# Does a crack in a membrane under equal biaxial tension keep its direction after a small kick?

**Question.** I am modelling a wide, flat, free-standing nitride membrane under equal biaxial tension of 100 MPa. It holds a straight through-crack of half-length 1 mm. A small disturbance, a uniform shear stress of magnitude 2 MPa, turns the tip slightly as it starts to grow. I have seen the path

$$y(x)=\frac{q}{B^2}\left[e^{B^2x}\,\mathrm{erfc}(-B\sqrt x)-1-2B\sqrt{\frac{x}{\pi}}\right],\qquad B=\frac{2\sqrt2\,T}{K_I},$$

with the claim that the sign of $T$ decides whether the crack runs away from its line. Where does this come from, and what does it say about equal biaxial tension?

---

**Answer.** The formula follows from requiring zero local mode II stress intensity at every point of the path. Equal biaxial tension has $T=0$, the borderline case, where the path reduces to $y=qx$: the crack keeps the direction that the disturbance gave it. Below are two derivations, which differ both in the elasticity and in the way the path equation is solved.

## Conventions

The membrane is modelled as a homogeneous, isotropic, linear-elastic sheet in plane stress with Young's modulus $E$. The old crack lies on $y=0$, $x<0$. Its extension is $y(x)$ with $y(0)=0$, and the current tip is at $x=l$. Before growth, the stresses on the line ahead of the tip, at distance $r$, are

$$\sigma_{yy}=\frac{K_I}{\sqrt{2\pi r}},\qquad \sigma_{xy}=\frac{K_{II}}{\sqrt{2\pi r}},\qquad \sigma_{xx}=\frac{K_I}{\sqrt{2\pi r}}+T .$$

The extension is short compared with the old crack, so $K_I>0$, $K_{II}$ and $T$ are held constant and the old crack is treated as semi-infinite. "Far away" means distances large compared with $l$ and small compared with the old crack. The slope $y'$ and the ratio $K_{II}/K_I$ are small, and both derivations keep first order in them. Lower-case $k_I$, $k_{II}$ are the intensity factors at the current tip, referred to its tangent. The growth criterion is $k_{II}=0$.

## Derivation 1: boundary perturbation, Cauchy integral, Laplace transform

**Move the boundary condition to a straight line.** Take a straight reference crack through the current tip, parallel to the $x$ axis. The real crack lies at height $w(x)=y(x)-y(l)$ above it. Zero traction on the real faces means

$$\sigma_{xy}-y'\sigma_{xx}=0,\qquad \sigma_{yy}-y'\sigma_{xy}=0 .$$

Write $\sigma=\sigma^0+\sigma^1$, where $\sigma^0$ is the field of the reference crack under $K_I$ and $T$. On the reference faces $\sigma^0_{xy}=\sigma^0_{yy}=0$. The singular mode I part of $\sigma^0_{xx}$ contains the factor $\cos(\theta/2)$, which vanishes at $\theta=\pm\pi$, so $\sigma^0_{xx}=T$ there.

Expand in $w$ and use equilibrium, $\partial_y\sigma^0_{xy}=-\partial_x\sigma^0_{xx}$ and $\partial_y\sigma^0_{yy}=-\partial_x\sigma^0_{xy}$:

$$\sigma^1_{xy}=\frac{d}{dx}\left(w\,\sigma^0_{xx}\right)=T\,y'(x),\qquad \sigma^1_{yy}=\frac{d}{dx}\left(w\,\sigma^0_{xy}\right)=0 .$$

The correction is therefore a pure mode II problem. Its face shear is $Ty'$ on $0<x<l$ and zero on the old crack.

**Solve the mode II problem.** Use a function $Z(z)$, $z=x+i\eta$, where $\eta$ is the height above the reference line:

$$\sigma^1_{xx}=2\,\mathrm{Im}Z+\eta\,\mathrm{Re}Z',\quad \sigma^1_{yy}=-\eta\,\mathrm{Re}Z',\quad \sigma^1_{xy}=\mathrm{Re}Z-\eta\,\mathrm{Im}Z'.$$

These stresses satisfy equilibrium, and their normal-stress sum $2\,\mathrm{Im}Z$ is harmonic, as compatibility requires. It remains to have $\mathrm{Re}Z=Ty'$ on both faces and $Z\to K_{II}/\sqrt{2\pi z}$ far away.

Set $G(z)=\sqrt{z-l}\,Z(z)$. The root equals $\pm i\sqrt{l-x}$ on the upper and lower face, and $G$ is real ahead of the tip, so

$$G^+-G^-=2i\sqrt{l-x}\;T\,y'(x).$$

With at most an inverse-square-root singularity of $Z$ at the tip, Cauchy's formula gives

$$G(z)=\frac{K_{II}}{\sqrt{2\pi}}+\frac1\pi\int_0^l\frac{\sqrt{l-x}\;T\,y'(x)}{x-z}\,dx .$$

The mode II factor referred to the $x$ direction is $\sqrt{2\pi}\,G(l)$:

$$K_{II}^{x}=K_{II}-\sqrt{\frac2\pi}\,T\int_0^l\frac{y'(x)}{\sqrt{l-x}}\,dx .$$

**Refer it to the tangent.** The tip points at the angle $\omega=y'(l)$. Seen from the tangent, the ray parallel to $x$ lies at $\theta=-\omega$. There the local mode I field has the shear

$$\frac{K_I}{\sqrt{2\pi r}}\sin\frac\theta2\cos\frac\theta2\cos\frac{3\theta}2\simeq-\frac{\omega}{2}\frac{K_I}{\sqrt{2\pi r}} .$$

Turning the stress components back to the $x,y$ axes adds $\omega(\sigma_{xx}-\sigma_{yy})$. The singular parts of these two stresses are equal on this ray at lowest order, so nothing singular is added. Hence $K_{II}^x=k_{II}-\tfrac12\omega K_I$, and

$$k_{II}=K_{II}+\frac12K_I\,y'(l)-\sqrt{\frac2\pi}\,T\int_0^l\frac{y'(x)}{\sqrt{l-x}}\,dx .$$

**Solve for the path.** Set $k_{II}=0$ for every $l$, rename $l$ as $x$, and write $\varphi=y'$:

$$\varphi(x)=q+\frac{B}{\sqrt\pi}\int_0^x\frac{\varphi(t)}{\sqrt{x-t}}\,dt,\qquad q=-\frac{2K_{II}}{K_I},\qquad B=\frac{2\sqrt2\,T}{K_I}.$$

The Laplace transform of $1/\sqrt{x}$ is $\sqrt{\pi/s}$. For $s>B^2$ the transformed equation is $\hat\varphi=q/s+B\hat\varphi/\sqrt s$, so

$$\hat\varphi=\frac{q}{\sqrt s(\sqrt s-B)}=q\left[\frac1{s-B^2}+\frac{B}{\sqrt s\,(s-B^2)}\right].$$

The first term inverts to $e^{B^2x}$. The second is the convolution

$$B\,e^{B^2x}\int_0^x\frac{e^{-B^2t}}{\sqrt{\pi t}}\,dt=e^{B^2x}\,\mathrm{erf}(B\sqrt x).$$

Since $1+\mathrm{erf}(u)=\mathrm{erfc}(-u)$,

$$y'(x)=q\,e^{B^2x}\,\mathrm{erfc}(-B\sqrt x).$$

To integrate, note that

$$\frac{d}{dx}\left[e^{B^2x}\mathrm{erfc}(-B\sqrt x)\right]=B^2e^{B^2x}\mathrm{erfc}(-B\sqrt x)+\frac{B}{\sqrt{\pi x}} .$$

Integrating from 0 to $x$ and dividing by $B^2$ gives the path in the question.

## Derivation 2: conservation law, energy reciprocity, differential equation

Now split the load by superposition. Load A carries the far $K_I$ and $K_{II}$ fields without $T$. Load B is the uniform stress $\sigma_{xx}=T$ alone. Both act on the same curved crack, and their $k_{II}$ add.

**Load A: the J vector.** Define

$$J_k=\int\left(Wn_k-t_i\,\partial_ku_i\right)ds,$$

with strain-energy density $W$, outward normal $n$, traction $t$ and displacement $u$, on a contour around the tip from the lower to the upper face. For inverse-square-root fields,

$$J_1=\frac{K_I^2+K_{II}^2}{E},\qquad J_2=-\frac{2K_IK_{II}}{E}.$$

Compare a far contour with a small one at the current tip. In a homogeneous sheet with traction-free faces, they can differ through the jump of $W=\sigma_{tt}^2/2E$ between the faces, where $\sigma_{tt}$ is the stress along the face. Under load A, $\sigma_{tt}$ vanishes on the faces of a straight mode I crack, so here it is of first order and $W$ is of second order. The inverse-square-root parts of $\sigma_{tt}$ are opposite on the two faces. Their squares cancel in the jump, which leaves an integrable remainder of second order.

To first order, then, both contours give the same vector. Its component normal to the tangent at the tip is $J_2-\omega J_1$, and this must equal $-2k_Ik_{II}/E$. The tangential component gives $k_I=K_I$ to first order. Therefore

$$-2K_Ik_{II}^{A}=-2K_IK_{II}-\omega K_I^2,\qquad k_{II}^{A}=K_{II}+\frac12K_I\,y'(l).$$

**Load B: energy reciprocity.** In a sheet without the cut, the uniform stress $T$ transmits across the path, with normal $(-y',1)$, the shear traction

$$s(x)=-T\,y'(x).$$

Cutting the path is equivalent to loading its upper face with $+s$ and its lower face with $-s$. Because $s$ is already of first order, its effect can be computed on a straight crack.

Let this face load act with amplitude $Q$, and let a distant mode II reference load act with amplitude $P$. Together they give the intensity factor $Pk_1+Qk_2$. Per unit thickness, the elastic energy at fixed loads is

$$\Omega=\frac12P^2C_{11}+PQ\,C_{12}+\frac12Q^2C_{22},\qquad \frac{\partial\Omega}{\partial l}=\frac{(Pk_1+Qk_2)^2}{E}.$$

The coefficient of $PQ$ gives $\partial C_{12}/\partial l=2k_1k_2/E$. By reciprocity, $C_{12}$ is the work of the unit face load on the slip made by the unit reference load. That slip is $(8k_1/E)\sqrt{(l-x)/2\pi}$, and $k_1$ stays fixed because the reference load is distant. So

$$\frac{2k_1k_2}{E}=\frac{d}{dl}\int_0^l s(x)\,\frac{8k_1}{E}\sqrt{\frac{l-x}{2\pi}}\,dx=\frac{4k_1}{E}\int_0^l\frac{s(x)}{\sqrt{2\pi(l-x)}}\,dx .$$

With $s=-Ty'$ and $Q=1$,

$$k_{II}^{B}=-\sqrt{\frac2\pi}\,T\int_0^l\frac{y'(x)}{\sqrt{l-x}}\,dx .$$

**Turn the path condition into a differential equation.** The condition $k_{II}^A+k_{II}^B=0$, divided by $K_I/2$, reads

$$y'(x)=q+\frac{B}{\sqrt\pi}\int_0^x\frac{y'(u)}{\sqrt{x-u}}\,du,$$

with $q=-2K_{II}/K_I$ and $B=2\sqrt2\,T/K_I$. Insert the equation into its own integral. The constant $q$ contributes $2qB\sqrt{x/\pi}$. In the double integral, exchange the order and use

$$\int_t^x\frac{du}{\sqrt{(x-u)(u-t)}}=\pi .$$

What remains is $B^2\int_0^xy'(t)\,dt=B^2y(x)$. The memory integral has gone:

$$y'-B^2y=q\left(1+2B\sqrt{\frac{x}{\pi}}\right),\qquad y(0)=0 .$$

The integrating factor $e^{-B^2x}$ gives

$$y=q\,e^{B^2x}\int_0^xe^{-B^2t}\left(1+2B\sqrt{\frac t\pi}\right)dt .$$

The first term of the integral is $(1-e^{-B^2x})/B^2$. Integrating the second by parts gives

$$-\frac2B\sqrt{\frac x\pi}\,e^{-B^2x}+\frac{1}{B^2}\mathrm{erf}(B\sqrt x).$$

Adding the two and multiplying by $q\,e^{B^2x}$ reproduces

$$y=\frac{q}{B^2}\left[e^{B^2x}\mathrm{erfc}(-B\sqrt x)-1-2B\sqrt{\frac x\pi}\right].$$

## What the sign of $T$ does

- **$T>0$:** for $B^2x\gg1$, $\mathrm{erfc}(-B\sqrt x)\to2$ and $y\simeq(2q/B^2)\,e^{B^2x}$. The departure grows exponentially, as long as the slope stays small.
- **$T=0$:** the limit $B\to0$ is $y=qx$.
- **$T<0$:** for $B^2x\gg1$, $y'\simeq q/(|B|\sqrt{\pi x})$ and $y\simeq(2q/|B|)\sqrt{x/\pi}$. The crack turns back towards its original direction, while its offset still grows as $\sqrt x$.

Setting $k_{II}=0$ at every point of the path gives the three shapes plotted here, with the same initial slope $q$ and, for the two curved paths, the same $|B|$. That $|B|$ also sets the scale for the straight line $y=qx$ of $T=0$. The path for $T>0$ bends away from this line ever more steeply, while the one for $T<0$ flattens below it but keeps moving away from the original crack line.

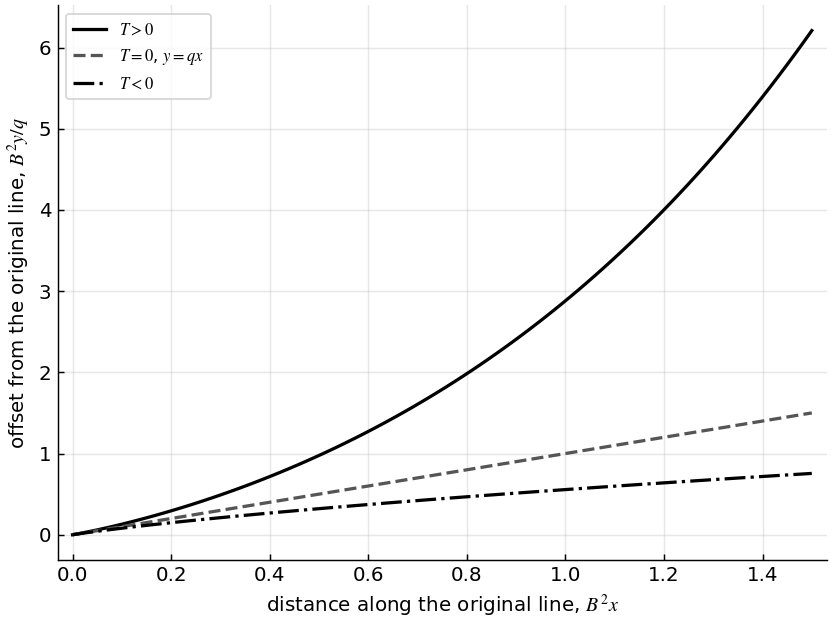

The slope relative to the initial kink, $y'/q$, shows the difference:

| $B^2x$ | $T>0$ | $T<0$ |
|---|---|---|
| 1/4 | 1.95 | 0.616 |
| 1 | 5.01 | 0.428 |
| 4 | 109 | 0.255 |

## Your membrane

Let the far stresses be $\sigma_{yy}=\sigma$, $\sigma_{xx}=(1+\delta)\sigma$ and $\sigma_{xy}=-\tau$, with equal biaxial tension at $\delta=0$. For a crack of half-length $a$ in a wide sheet, the mode I solution, with $z$ now measured from the crack centre, is

$$Z_I=\frac{\sigma z}{\sqrt{z^2-a^2}},\qquad \sigma_{xx}=\mathrm{Re}Z_I-y\,\mathrm{Im}Z_I'+\delta\sigma .$$

On the faces $\mathrm{Re}Z_I=0$, which leaves $T=\delta\sigma$. The singular terms give $K_I=\sigma\sqrt{\pi a}$ and, for the shear, $K_{II}=-\tau\sqrt{\pi a}$. Thus

$$q=\frac{2\tau}{\sigma},\qquad B^2=\frac{8\delta^2}{\pi a}.$$

Your numbers give $q=$ 0.0400. After an extension of 0.01 mm, equal biaxial tension puts the tip 400 nm off the original line.

Now add an imbalance of magnitude $|\delta|=$ 0.5. The offset becomes 425 nm when the extra tension acts along the crack ($\delta>0$), and 377 nm when the tension along the crack is reduced ($\delta<0$). The length $1/B^2$ is then 1.57 mm, longer than the half-crack itself, so the exponential stage lies outside the short-extension premise. To reach $B^2x=1$ by $x=a/10$ would take $|\delta|=\sqrt{10\pi/8}=$ 1.98.

## What each route assumes

Both routes assume a homogeneous, isotropic, linear-elastic sheet, quasi-static growth, open and traction-free faces, small slopes, an extension short compared with the old crack, constant $K_I$, $K_{II}$ and $T$, and the criterion $k_{II}=0$.

**Derivation 1** also assumes that the boundary condition can be expanded about a straight line through the current tip, and that the correction has at most an inverse-square-root singularity there. The Laplace step takes a path slope whose transform exists for large enough $s$.

**Derivation 2** does not expand the mode I field about a shifted boundary. It assumes instead that the J vector is conserved, which needs homogeneity, and that the energy at fixed loads is quadratic, which needs linearity and reciprocity. Its last step needs a slope for which the order of the double integral may be exchanged, and does not need a Laplace transform.